\section*{Boron leakage from a thin SiGe layer: the fast-mixing assumption}

\textbf{Question.} A SiGe layer of width $w=5$\,nm, uniformly doped with boron to $C_0$, lies between two half-spaces of initially boron-free silicon. During a spike anneal the boron leaks out on both sides. With fast internal mixing and a constant silicon diffusivity $D_{\mathrm{Si}}$, the layer concentration is
\begin{equation}
C_{\mathrm{layer}}=C_0\,e^{a^2t}\,\mathrm{erfc}(a\sqrt t),\qquad a=\frac{2\sqrt{D_{\mathrm{Si}}}}{m w}.
\label{eq:fast}
\end{equation}
Find where fast mixing enters, derive the first correction for a finite diffusivity $D_{\mathrm L}$ in the layer, and evaluate it.

\textbf{Model data.} The segregation ratio $m=C_{\mathrm{layer}}/C_{\mathrm{Si}}$ at the interfaces is assumed to be 2, the ratio $r=D_{\mathrm L}/D_{\mathrm{Si}}$ is assumed to be 0.5, and the diffusion budget of the whole spike, $\Theta=\int D_{\mathrm{Si}}\,dt$, is assumed to be 30\,nm$^2$.

\textbf{Premises.} Both diffusivities are independent of concentration, $m$ and $r$ stay constant during the spike, the interfaces are in local equilibrium, and $w$ is fixed.

\subsection*{(a) Where the assumption enters}

Let $\theta(t)=\int_0^t D_{\mathrm{Si}}\,dt'$ be the budget spent so far. Measure position from the layer centre as $x=\xi w/2$, and define
\begin{equation}
T=u^2=\frac{4\theta}{m^2w^2},\qquad \kappa^2=\frac{1}{m^2 r}=\frac{D_{\mathrm{Si}}}{m^2D_{\mathrm L}} .
\end{equation}
For constant $D_{\mathrm{Si}}$, $u=a\sqrt t$. For a spike, the time dependence of the temperature is absorbed in $\theta$. With $c=C/C_0$, the diffusion equations for $\xi>0$ are
\begin{equation}
\frac{\partial c_{\mathrm L}}{\partial T}=\frac{1}{\kappa^2}\frac{\partial^2c_{\mathrm L}}{\partial\xi^2}\quad(\xi<1),\qquad
\frac{\partial c_{\mathrm{Si}}}{\partial T}=m^2\frac{\partial^2c_{\mathrm{Si}}}{\partial\xi^2}\quad(\xi>1).
\end{equation}
At $\xi=1$, $c_{\mathrm L}=m\,c_{\mathrm{Si}}$ and $r\,\partial_\xi c_{\mathrm L}=\partial_\xi c_{\mathrm{Si}}$. By symmetry $\partial_\xi c_{\mathrm L}=0$ at $\xi=0$.

Take Laplace transforms from $T$ to $\sigma$, marked by a hat. The decaying solution in silicon is $\hat c_{\mathrm{Si}}=[\hat c_{\mathrm L}(1)/m]\,e^{-(\xi-1)\sqrt\sigma/m}$, so flux continuity gives
\begin{equation}
\partial_\xi\hat c_{\mathrm L}(1)=-\kappa^2\sqrt\sigma\,\hat c_{\mathrm L}(1).
\label{eq:robin}
\end{equation}
Integrating the layer equation over $0<\xi<1$ gives, for the mean concentration $\bar c$ with transform $F$,
\begin{equation}
\sigma F-1=-\sqrt\sigma\,\hat c_{\mathrm L}(1).
\label{eq:balance}
\end{equation}
The inventory on the left contains the \emph{mean} concentration; the loss on the right contains the \emph{edge} concentration. Fast mixing sets $\hat c_{\mathrm L}(1)=F$. Then $F=1/(\sigma+\sqrt\sigma)$, whose inverse is
\begin{equation}
E(u)=e^{u^2}\mathrm{erfc}(u),
\end{equation}
which is equation~\eqref{eq:fast}.

\subsection*{(b) Solution without the assumption}

The symmetric layer solution is $\hat c_{\mathrm L}=1/\sigma+A\cosh(\kappa\sqrt\sigma\,\xi)$. Condition~\eqref{eq:robin} fixes
\begin{equation}
A=-\frac{\kappa}{\sigma\,(\sinh z+\kappa\cosh z)},\qquad z=\kappa\sqrt\sigma ,
\end{equation}
and averaging over the layer gives
\begin{equation}
F(\sigma)=\frac1\sigma\left[1-\frac{1}{\sqrt\sigma\,(1+\kappa\coth z)}\right].
\label{eq:F}
\end{equation}

For the inversion, cut the $\sigma$ plane along the negative real axis, so that $\mathrm{Re}\,z>0$ elsewhere. There $\mathrm{Re}\coth z>0$, hence $|1+\kappa\coth z|>1$: $F$ has no poles off the cut and tends to zero at large $|\sigma|$. Near the origin $F\simeq1/\sqrt\sigma$, so a small circle around it contributes nothing. The Bromwich contour therefore collapses onto the cut. On its upper side $\sqrt\sigma=iy$ and $\coth(i\kappa y)=-i\cot\kappa y$, so
\begin{equation}
\mathrm{Im}\,F=-\frac{1}{y^3(1+\kappa^2\cot^2\kappa y)} .
\end{equation}
With $\bar c=-\frac1\pi\int_0^\infty e^{-y^2u^2}\,\mathrm{Im}F\;2y\,dy$,
\begin{equation}
\bar c(u)=\frac2\pi\int_0^\infty\frac{e^{-u^2y^2}\,dy}{y^2\,(1+\kappa^2\cot^2\kappa y)} .
\label{eq:full}
\end{equation}

\subsection*{(c) First correction}

Keep $u>0$ fixed and let $\kappa$ be small. The range $y>1/\kappa$ contributes to the integral in~\eqref{eq:full} at most $\kappa e^{-u^2/\kappa^2}$, which is smaller than any power of $\kappa$ as $\kappa\to0$. For $y<1/\kappa$, use $\kappa\cot\kappa y=1/y-\kappa^2y/3+O(\kappa^4y^3)$:
\begin{equation}
\frac{1}{y^2(1+\kappa^2\cot^2\kappa y)}=\frac{1}{1+y^2}+\frac{2\kappa^2}{3}\,\frac{y^2}{(1+y^2)^2}+O(\kappa^4y^4).
\end{equation}
The first term integrates to $E(u)$. In the second, write $y/(1+y^2)^2=-\tfrac12\,\frac{d}{dy}(1+y^2)^{-1}$ and integrate by parts:
\begin{equation}
\int_0^\infty\frac{y^2e^{-u^2y^2}}{(1+y^2)^2}\,dy=\frac12\int_0^\infty\frac{1-2u^2y^2}{1+y^2}\,e^{-u^2y^2}\,dy
=\frac\pi4\left[(1+2u^2)E-\frac{2u}{\sqrt\pi}\right].
\label{eq:parts}
\end{equation}
Hence
\begin{equation}
\boxed{\;\bar c=E(u)+\varepsilon\left[(1+2u^2)E(u)-\frac{2u}{\sqrt\pi}\right]+O(\kappa^4),\qquad
\varepsilon=\frac{\kappa^2}{3}=\frac{D_{\mathrm{Si}}}{3m^2D_{\mathrm L}}\;}
\label{eq:result}
\end{equation}

The integrand on the left of~\eqref{eq:parts} is positive, so the correction is positive: slow internal transport depletes the edge and retains boron in the layer. The parameter $\varepsilon$ does not contain $w$. Thickness enters through $u$. For large $u$, the integrals give $E\simeq1/(u\sqrt\pi)$ and a bracket of $1/(\sqrt\pi\,u^3)$, so the relative correction tends to
\begin{equation}
\frac{\varepsilon}{u^2}=\frac{w^2}{12\,r\,\theta}.
\end{equation}

\subsection*{(d) Size for the spike anneal}

At the end of the spike $\theta=\Theta$, and the model data give
\begin{equation}
u=\frac{2\sqrt\Theta}{mw}=1.10,\qquad \varepsilon=\frac{1}{3m^2r}=0.167.
\end{equation}

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value\\
\hline
Retained fraction, fast mixing, $E(u)$ & 0.4028\\
First correction & 0.0223\\
Retained fraction, equation~\eqref{eq:result} to first order & 0.4251\\
Retained fraction, integral~\eqref{eq:full} & 0.4269\\
\hline
\end{tabular}
\end{center}

The correction raises the retained boron by 5.5\,\% of its fast-mixing value. The leaked fraction falls from 0.5972 to 0.5749, a relative decrease of 3.7\,\%. The first-order result differs from the full integral by less than one fifth of the correction, so for these data the first term accounts for most of the error made by assuming fast mixing.

The diffusivity ratio $r=D_{\mathrm L}/D_{\mathrm{Si}}$ is varied in the plot of the retained fraction at the end of the spike, with $w=5$\,nm, $m=2$ and $\Theta=30$\,nm$^2$ held fixed. At large $r$ the full integral~\eqref{eq:full} and the first-order result~\eqref{eq:result} both approach the fast-mixing value, which does not depend on $r$. Towards small $r$ both rise above it, and at the lowest ratios shown the first-order result clearly overshoots the integral.

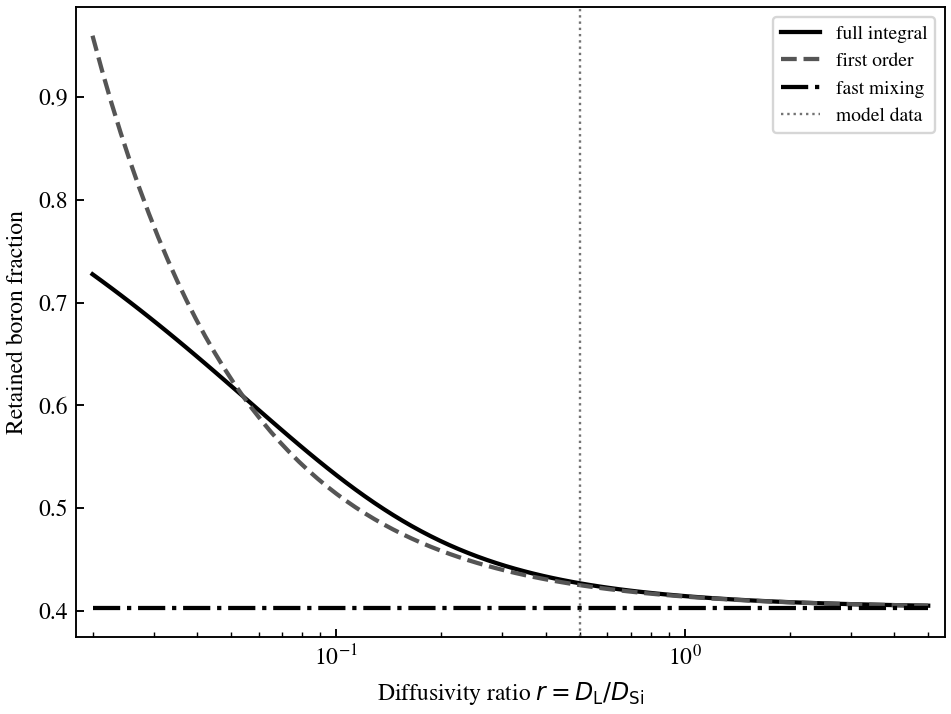

